\textbf{Student.} A band of a given width can be produced by a totally symmetric mode or by a Jahn--Teller mode, if I am free to choose the coupling constant. How can moments tell the two apart?

\textbf{Lecturer.} That depends on the Jahn--Teller mode. Take the ratio $R=M_4/M_2^2$ of the fourth central moment to the square of the second. When one type of mode is coupled, the coupling constant and the temperature cancel from $R$, and a pure number remains. For an orbital triplet this number distinguishes $t_{2g}$ coupling from totally symmetric coupling, whereas $e_g$ coupling gives the same value as the symmetric mode. We shall derive these results from four premises.

First, the centre has cubic symmetry $O_h$, a nondegenerate $A_{1g}$ ground state, and an excited orbital triplet $T_{1u}$ with real components $|X\rangle,|Y\rangle,|Z\rangle$ at the vertical energy $E_0$. The triplet has no spin--orbit coupling and does not mix with other states, and the transition dipole does not depend on the nuclear coordinates.

Second, the ground-state vibrations are harmonic, with Hamiltonian $H_0$, and are in thermal equilibrium at temperature $T$. We keep one $a_{1g}$ coordinate $Q_0$, one $e_g$ pair $Q_1,Q_2$ and one $t_{2g}$ triple $Q_x,Q_y,Q_z$. The three types carry the label $\gamma=a,e,t$ and have stiffnesses $K_\gamma$ and angular frequencies $\omega_\gamma$. By the thermal law of the quantum oscillator the coordinates are independent Gaussian variables with zero mean and variance
\begin{equation}
\sigma_\gamma^2=\frac{\Theta_\gamma}{K_\gamma},\qquad
\Theta_\gamma=\frac{\hbar\omega_\gamma}{2}\coth\frac{\hbar\omega_\gamma}{2k_BT}.
\label{eq:var}
\end{equation}

Third, the Hamiltonian in the triplet is $E_0+H_0+V(Q)$, where $V$ is a real symmetric $3\times3$ matrix, linear in the coordinates.

Fourth, the transition is semiclassical: the nuclei keep their positions, and a configuration $Q$ absorbs at the photon energies $E=E_0+x$, where $x$ is an eigenvalue of $V(Q)$. The band shape $F(x)$ is the absorption divided by the photon energy and normalised to unit area.

\textbf{Student.} The three eigenstates of one configuration need not absorb equally. Their intensities depend on the polarisation, so you need the eigenvectors too.

\textbf{Lecturer.} For one configuration, yes. Light polarised along the unit vector $u$ excites the state $|u\rangle=u_x|X\rangle+u_y|Y\rangle+u_z|Z\rangle$, and its spectrum is $\langle u|\delta(x-V)|u\rangle$. Now average the matrix $\delta(x-V)$ over $Q$. A cubic operation turns $V(Q)$ into $V(Q')$, where $Q'$ is as probable as $Q$, so the averaged matrix commutes with every operation of the irreducible representation $T_{1u}$. By Schur's lemma it is a multiple of the unit matrix, and each diagonal element is one third of its trace. With angle brackets for the thermal average,
\begin{equation}
F(x)=\tfrac13\left\langle\mathrm{Tr}\,\delta(x-V)\right\rangle,\qquad
M_n=\int x^nF(x)\,dx=\tfrac13\left\langle\mathrm{Tr}\,V^n\right\rangle .
\label{eq:mom}
\end{equation}
The eigenvectors have dropped out. Moreover $V(-Q)=-V(Q)$, and $Q$ and $-Q$ are equally probable. Hence $F(-x)=F(x)$, the odd moments vanish, and the $M_n$ are central moments.

\textbf{Student.} You picked six coordinates. Why should no other symmetry couple?

\textbf{Lecturer.} Real symmetric $3\times3$ matrices form a six-dimensional space, which transforms as the symmetric square $[T_{1u}^2]=a_{1g}+e_g+t_{2g}$. A linear coupling needs a coordinate of one of these symmetries. The unit matrix serves for $a_{1g}$, and for the others we take
\begin{equation}
\Lambda_1=\frac{\mathrm{diag}(-1,-1,2)}{\sqrt6},\qquad
\Lambda_2=\frac{\mathrm{diag}(1,-1,0)}{\sqrt2},\qquad
\Lambda_x=\frac{|Y\rangle\langle Z|+|Z\rangle\langle Y|}{\sqrt2},
\end{equation}
with $\Lambda_y$ and $\Lambda_z$ obtained by cyclic permutation. These five matrices are traceless and satisfy $\mathrm{Tr}\,\Lambda_\mu\Lambda_\nu=\delta_{\mu\nu}$. With three coupling constants $\kappa_\gamma$, whose signs we absorb in the coordinates,
\begin{equation}
\begin{aligned}
V&=\kappa_aQ_0\,\mathbf 1+W,\\
W&=\kappa_e(Q_1\Lambda_1+Q_2\Lambda_2)+\kappa_t(Q_x\Lambda_x+Q_y\Lambda_y+Q_z\Lambda_z).
\end{aligned}
\label{eq:V}
\end{equation}
The traceless part $W$ is the Jahn--Teller coupling. Orthonormality gives
\begin{equation}
S\equiv\mathrm{Tr}\,W^2=\kappa_e^2(Q_1^2+Q_2^2)+\kappa_t^2(Q_x^2+Q_y^2+Q_z^2).
\label{eq:S}
\end{equation}
Since $\mathrm{Tr}\,V^2=3\kappa_a^2Q_0^2+S$, the second moment is
\begin{equation}
M_2=w_a+w_e+w_t,\qquad
w_a=\kappa_a^2\sigma_a^2,\quad
w_e=\tfrac23\kappa_e^2\sigma_e^2,\quad
w_t=\kappa_t^2\sigma_t^2 .
\label{eq:M2}
\end{equation}

\textbf{Student.} So the contributions just add, and $M_2$ carries no signature of the symmetry. For $M_4$ you face the fourth power of a sum of five matrices that do not all commute.

\textbf{Lecturer.} The vanishing trace does that work. Let $x_1,x_2,x_3$ be the eigenvalues of $W$. Squaring $x_1+x_2+x_3=0$ gives $x_1x_2+x_2x_3+x_3x_1=-S/2$, so each eigenvalue obeys
\begin{equation}
x_j^3-\tfrac12S\,x_j-\det W=0 .
\label{eq:char}
\end{equation}
Multiply by $x_j$ and sum over $j$. The determinant is then multiplied by $\mathrm{Tr}\,W=0$, and what remains is
\begin{equation}
\mathrm{Tr}\,W^4=\tfrac12\left(\mathrm{Tr}\,W^2\right)^2=\tfrac12S^2 .
\label{eq:trace}
\end{equation}
This holds for each configuration, before any average is taken.

We therefore need $\langle S^2\rangle$. A Gaussian coordinate has $\langle Q_\mu^4\rangle=3\sigma^4$, so its square has mean $\sigma^2$ and variance $2\sigma^4$. The five squares in Eq.~\eqref{eq:S} are independent, so their means and their variances add:
\begin{equation}
\begin{aligned}
\langle S\rangle&=2\kappa_e^2\sigma_e^2+3\kappa_t^2\sigma_t^2=3(w_e+w_t),\\
\langle S^2\rangle-\langle S\rangle^2&=4\kappa_e^4\sigma_e^4+6\kappa_t^4\sigma_t^4=9w_e^2+6w_t^2 .
\end{aligned}
\label{eq:Sstat}
\end{equation}
Together with Eq.~\eqref{eq:trace} this gives
\begin{equation}
\tfrac13\left\langle\mathrm{Tr}\,W^4\right\rangle
=\tfrac16\left[9(w_e+w_t)^2+9w_e^2+6w_t^2\right]
=3w_e^2+3w_ew_t+\tfrac52w_t^2 .
\label{eq:W4}
\end{equation}

\textbf{Student.} But the band is governed by $V$, and $V$ is not traceless. Your identity fails for it.

\textbf{Lecturer.} We do not apply it to $V$. The scalar part $s=\kappa_aQ_0$ commutes with $W$, so the binomial theorem gives
\begin{equation}
\mathrm{Tr}\,V^4=3s^4+4s^3\,\mathrm{Tr}\,W+6s^2S+4s\,\mathrm{Tr}\,W^3+\mathrm{Tr}\,W^4 .
\end{equation}
The second term is zero. The fourth averages to zero, because $s$ has zero mean and is independent of $W$. With $\langle s^4\rangle=3w_a^2$ and Eqs.~\eqref{eq:Sstat} and \eqref{eq:W4},
\begin{equation}
\begin{aligned}
M_4&=3w_a^2+6w_a(w_e+w_t)+3w_e^2+3w_ew_t+\tfrac52w_t^2\\
&=3M_2^2-3w_ew_t-\tfrac12w_t^2 .
\end{aligned}
\label{eq:M4}
\end{equation}
Define the shares of the second moment, $f_\gamma=w_\gamma/M_2$. They are non-negative and sum to one, and the result is
\begin{equation}
R=\frac{M_4}{M_2^2}=3-3f_ef_t-\tfrac12f_t^2 .
\label{eq:R}
\end{equation}

Coupling to $a_{1g}$ alone, or to $e_g$ alone, has $f_t=0$ and gives $R=3$. Coupling to $t_{2g}$ alone has $f_t=1$ and gives $R=5/2$. By equal coupling we mean $\kappa_e\sigma_e=\kappa_t\sigma_t$ with $\kappa_a=0$, so that the five Jahn--Teller coordinates enter $S$ on the same footing. Equation~\eqref{eq:M2} then gives $f_e=2/5$ and $f_t=3/5$, and
\begin{equation}
R=3-\frac{18}{25}-\frac{9}{50}=\frac{21}{10}.
\end{equation}
The three Jahn--Teller cases follow one rule. For $n$ coordinates on the same footing $\langle S^2\rangle/\langle S\rangle^2=1+2/n$, and since $M_2=\langle S\rangle/3$ and $M_4=\langle S^2\rangle/6$,
\begin{equation}
R=\frac32\left(1+\frac2n\right),\qquad n=2,\,3,\,5 .
\end{equation}

\textbf{Student.} I distrust the case $n=2$. The $e_g$ modes split the triplet, yet you obtain the Gaussian value 3, as if the level had merely been shifted.

\textbf{Lecturer.} With $\kappa_t=0$ the matrix $V$ is diagonal for every $Q$, so its eigenvectors stay fixed. Its eigenvalues are
\begin{equation}
s+\kappa_e\left(-\frac{Q_1}{\sqrt6}\pm\frac{Q_2}{\sqrt2}\right),\qquad
s+\frac{2\kappa_eQ_1}{\sqrt6}.
\end{equation}
Each is a linear combination of Gaussian variables, and each has the variance $w_a+w_e$, because $1/6+1/2=4/6=2/3$. The band is the sum of three identical Gaussians. Thus no moment of $F$ distinguishes $T\otimes e$ from $a_{1g}$ coupling of the same width.

\textbf{Student.} Then the same pair of modes should give a Gaussian for an electronic doublet.

\textbf{Lecturer.} In a doublet the two coupling matrices anticommute, so they have no common eigenvectors. Keep the premises on the vibrations and the transition, take a doublet whose two components absorb with equal weight, and set
\begin{equation}
V_E=k_E\begin{pmatrix}-Q_1&Q_2\\Q_2&Q_1\end{pmatrix},\qquad
F(x)=\tfrac12\left\langle\mathrm{Tr}\,\delta(x-V_E)\right\rangle .
\end{equation}
The eigenvalues are $\pm k_E\rho$, with $\rho^2=Q_1^2+Q_2^2$. The radius has the density $(\rho/\sigma_e^2)\exp(-\rho^2/2\sigma_e^2)$, and each sign takes half the weight, so
\begin{equation}
F(x)=\frac{|x|}{2k_E^2\sigma_e^2}\exp\left(-\frac{x^2}{2k_E^2\sigma_e^2}\right).
\end{equation}
This band vanishes at its centre and peaks at $x=\pm k_E\sigma_e$. Its moments are $M_2=2k_E^2\sigma_e^2$ and $M_4=8k_E^4\sigma_e^4$, so $R=2$. The list is now
\begin{equation}
\begin{array}{c|ccccc}
\text{coupling}&a_1&T\otimes e&T\otimes t_2&T\otimes(e+t_2),\ \text{equal}&E\otimes e\\ \hline
M_4/M_2^2&3&3&5/2&21/10&2
\end{array}
\label{eq:list}
\end{equation}

\textbf{Student.} The value $5/2$ lies midway between a single Gaussian and a band with two peaks. It does not tell me what the $T\otimes t_2$ band looks like.

\textbf{Lecturer.} For that we need the eigenvalues. Put $k=\kappa_t/\sqrt2$ and let $Q^2=Q_x^2+Q_y^2+Q_z^2$. Then $S=2k^2Q^2$ and $\det W=2k^3Q_xQ_yQ_z$, and Eq.~\eqref{eq:char} becomes
\begin{equation}
x^3-k^2Q^2x-2k^3Q_xQ_yQ_z=0 .
\end{equation}
Write $(Q_x,Q_y,Q_z)=Q\,\hat n$ with a unit vector $\hat n$, and $x=kQy$, so that $y^3-y=2n_xn_yn_z$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ solves this equation:
\begin{equation}
y_j=\frac{2}{\sqrt3}\cos\left(\theta+\frac{2\pi j}{3}\right),\qquad
\cos3\theta=3\sqrt3\,n_xn_yn_z,\qquad j=0,1,2 .
\end{equation}
The direction $\hat n$ is uniform on the sphere. The radius $r=Q/\sigma_t$ is independent of it and has the Maxwell density $\sqrt{2/\pi}\,r^2e^{-r^2/2}$. In the reduced energy $\xi=x/(k\sigma_t)$ each root lies at $\xi=ry_j$ and has weight $1/3$, and opposite directions give opposite roots. Changing the variable from $r$ to $\xi$ gives the reduced band $\Phi=k\sigma_tF$ for $\xi\neq0$:
\begin{equation}
\Phi(\xi)=\frac{1}{3\sqrt{2\pi}}\int\frac{d\hat n}{4\pi}\sum_{j=0}^{2}
\frac{\xi^2}{|y_j|^3}\exp\left(-\frac{\xi^2}{2y_j^2}\right).
\end{equation}
Quadrature over the sphere gives $\Phi(1/3)=0.21$, $\Phi(2/3)=0.17$ and $\Phi(3/2)=0.19$. The band thus falls and rises again before it decays at large $\xi$. Being even, it has a central peak and a peak on either side. Since $\sum_jy_j^2=\sum_jy_j^4=2$ in every direction, while $\langle r^2\rangle=3$ and $\langle r^4\rangle=15$, its moments are $M_2=2k^2\sigma_t^2$ and $M_4=10k^4\sigma_t^4$. This confirms $R=5/2$.

\textbf{Student.} I still object to calling $R$ a fingerprint. Equation~\eqref{eq:R} has two independent shares, and you have one number. With $f_a=0$, $f_e=4/5$ and $f_t=1/5$ I also get $5/2$, although the $t_{2g}$ modes supply just a fifth of the second moment.

\textbf{Lecturer.} Your example shows that an intermediate value does not fix the shares. It does bound them. Because $0\le f_e\le1-f_t$, Eq.~\eqref{eq:R} implies
\begin{equation}
\tfrac12f_t^2\;\le\;3-R\;\le\;3f_t-\tfrac52f_t^2=\tfrac{9}{10}-\tfrac52\left(f_t-\tfrac35\right)^2 .
\label{eq:ineq}
\end{equation}
Every triplet band that meets our premises therefore has $21/10\le R\le3$. The upper end requires $f_t=0$, so any $R<3$ proves $t_{2g}$ coupling within the model. The lower end requires $f_t=3/5$ and $f_e=1-f_t$, so it identifies equal coupling without a symmetric mode. Between the ends, solving Eq.~\eqref{eq:ineq} for $f_t$ gives
\begin{equation}
\left|f_t-\tfrac35\right|\le\tfrac15\sqrt{10R-21},\qquad f_t\le\sqrt{6-2R}.
\label{eq:bounds}
\end{equation}

These bounds presuppose a triplet. For a doublet with an added symmetric mode, put $w_e=2k_E^2\sigma_e^2$. The same binomial expansion gives $M_4=3w_a^2+6w_aw_e+2w_e^2$, that is, $R=3-f_e^2$, which covers the interval from 2 to 3. A ratio below $21/10$ thus excludes the triplet, while a higher ratio leaves the degeneracy open.

\textbf{Student.} The shares contain the temperature through Eq.~\eqref{eq:var}. Does it really cancel?

\textbf{Lecturer.} Each $w_\gamma$ is proportional to $\Theta_\gamma$. If a single type of mode is coupled, its share is one at every temperature. If several types are coupled and have the same frequency, the common $\Theta$ cancels from the shares. It also cancels in the limit $k_BT\gg\hbar\omega_\gamma$, where every $\Theta_\gamma$ tends to $k_BT$. In the remaining cases Eq.~\eqref{eq:R} holds with the shares evaluated at the given temperature.

\textbf{Student.} My last objection is to the frozen nuclei. The entries of your list differ by as little as $1/10$, and the nuclear kinetic energy does not commute with $V$. It might shift $R$ by more than that.

\textbf{Lecturer.} We can drop the fourth premise and calculate the shift. By the golden rule, the band $F^{\mathrm q}$ with moving nuclei obeys
\begin{equation}
\int F^{\mathrm q}(x)\,e^{-ixt/\hbar}\,dx=\tfrac13\mathrm{Tr}\,\langle U(t)\rangle,\qquad
U(t)=e^{-i(H_0+V)t/\hbar}\,e^{iH_0t/\hbar},
\end{equation}
where the trace is electronic and the average runs over the thermal states of $H_0$. Define $LA=[H_0,A]$ for any operator $A$. Then $i\hbar\,dU/dt=(L+V)U$ with $U(0)=\mathbf 1$, and differentiating $n$ times at $t=0$ gives
\begin{equation}
M_n^{\mathrm q}=\tfrac13\mathrm{Tr}\left\langle(L+V)^n\mathbf 1\right\rangle .
\end{equation}
The first three applications of $L+V$ produce
\begin{equation}
V,\qquad LV+V^2,\qquad L^2V+L(V^2)+V\,LV+V^3 .
\end{equation}
The average of any $LA$ vanishes, because the thermal density operator commutes with $H_0$. So does the average of any term of odd degree in the coordinates and momenta. Hence $M_1^{\mathrm q}=0$ and $M_2^{\mathrm q}=\tfrac13\mathrm{Tr}\langle V^2\rangle$, and a fourth application leaves
\begin{equation}
M_4^{\mathrm q}=\tfrac13\mathrm{Tr}\left\langle V^4+V\,L^2V\right\rangle .
\end{equation}
Powers of $V$ contain no momenta, so their averages are those already found with the Gaussian of Eq.~\eqref{eq:var}. The oscillator equation of motion gives $L^2Q_\mu=(\hbar\omega_\gamma)^2Q_\mu$ for a coordinate of type $\gamma$. The second term is therefore Eq.~\eqref{eq:M2} with each $w_\gamma$ multiplied by $(\hbar\omega_\gamma)^2$, and
\begin{equation}
R^{\mathrm q}=R+\frac{1}{M_2}\sum_\gamma f_\gamma(\hbar\omega_\gamma)^2 .
\label{eq:quantum}
\end{equation}
Nuclear motion raises the ratio. Under the first three premises, the list \eqref{eq:list} is the limit in which the squared vibrational quanta are small compared with $M_2$, and Eq.~\eqref{eq:quantum} gives the departure from that limit.

\textbf{Student.} Then a definite centre needs its stiffnesses, couplings and frequencies before we can say where it falls. What does the C band of In$^+$ in KCl give?

\textbf{Lecturer.} We model it as an isolated transition ${}^1A_{1g}\to{}^1T_{1u}$ of an ion on a cation site, and take the six coordinates to be the components of a uniform strain $\varepsilon$ in a cube around the ion:
\begin{equation}
\varepsilon=\tfrac13Q_0\,\mathbf 1+\sum_\mu Q_\mu\Lambda_\mu .
\end{equation}
We assume that the cube has the volume $\Omega=a^3$, where $a$ is the lattice constant, and the elastic constants of the host. Its energy is
\begin{equation}
\Omega\left[\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2\right].
\end{equation}
Inserting the strain turns this into a sum of terms $\tfrac12K_\gamma Q_\mu^2$, with
\begin{equation}
K_a=\tfrac13\Omega(C_{11}+2C_{12}),\qquad K_e=\Omega(C_{11}-C_{12}),\qquad K_t=2\Omega C_{44}.
\end{equation}
The compiled values for KCl are $a=6.29$~\AA\ (listed by Wikipedia) and $C_{11}=40.78$~GPa, $C_{12}=6.9$~GPa, $C_{44}=6.33$~GPa (Oses 2018). They give $K_a=28.3$~eV, $K_e=52.6$~eV and $K_t=19.7$~eV.

As assumed parameters we take $\kappa_a=1$~eV, $\kappa_e=\kappa_t=3$~eV and a common quantum $\hbar\omega=15$~meV. The numbers that follow belong to this model and are not measured properties of the centre.

\textbf{Student.} You have set $\kappa_e=\kappa_t$. Apart from the symmetric mode, that should give $21/10$.

\textbf{Lecturer.} Equal coupling requires equal products $\kappa\sigma$, and here $\sigma_t^2/\sigma_e^2=(C_{11}-C_{12})/2C_{44}=2.68$. The softer $t_{2g}$ strain fluctuates more. Even with $\kappa_a=0$ the ratio would be $2.20$.

At $T=300$~K, Eq.~\eqref{eq:var} gives $\Theta=26.6$~meV. From Eq.~\eqref{eq:M2} we obtain $\sqrt{w_a}=30.7$~meV, $\sqrt{w_e}=55.0$~meV and $\sqrt{w_t}=110$~meV, so the root-mean-square width is $\sqrt{M_2}=127$~meV. The shares are $f_a=0.058$, $f_e=0.188$ and $f_t=0.754$, and Eq.~\eqref{eq:R} gives
\begin{equation}
R=2.29.
\end{equation}
This value is independent of $T$ and of $\Omega$, since both cancel from the shares, and it lies between the equal-coupling value $21/10$ and the pure $t_{2g}$ value $5/2$. Nuclear motion adds $(\hbar\omega)^2/M_2=0.014$, less than a tenth of the distance to either of them. Given the semiclassical ratio and the triplet degeneracy, with no knowledge of the couplings, Eq.~\eqref{eq:bounds} would place the $t_{2g}$ share of the second moment between $0.32$ and $0.88$, an interval that contains the model's value of $0.75$.

Compared with the two limits of Eq.~\eqref{eq:ineq}, plotted as $R$ against $f_t$, the model lies nearer the lower curve ($f_a=0$) than the upper one ($f_e=0$). Every semiclassical triplet band that meets our premises falls on or between these curves, which join at $R=3$ and at $R=5/2$, and the lower one has its minimum $21/10$ at $f_t=3/5$. The horizontal line at $R=2.29$ cuts the lower curve at $f_t=0.32$ and $f_t=0.88$, and the ratio alone allows any share between these crossings.

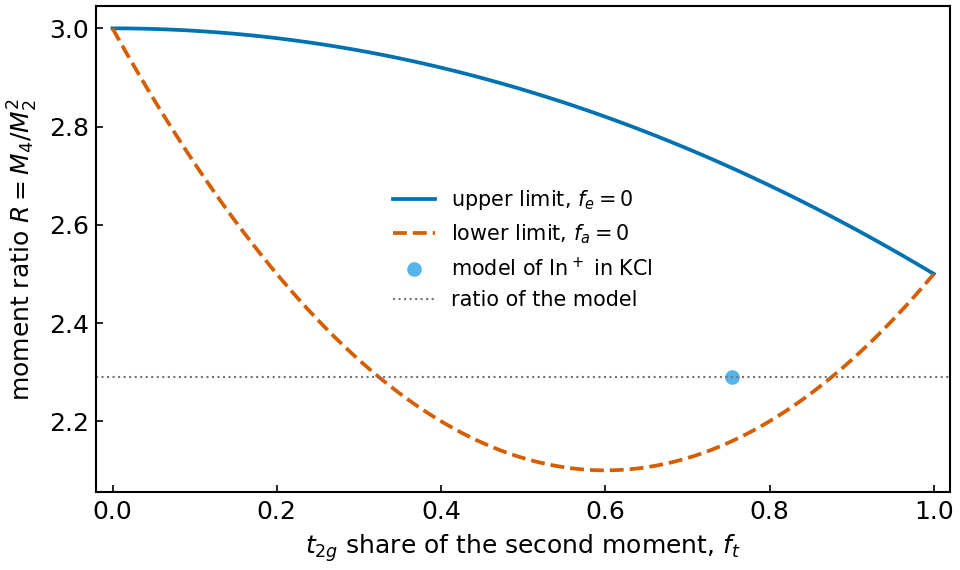

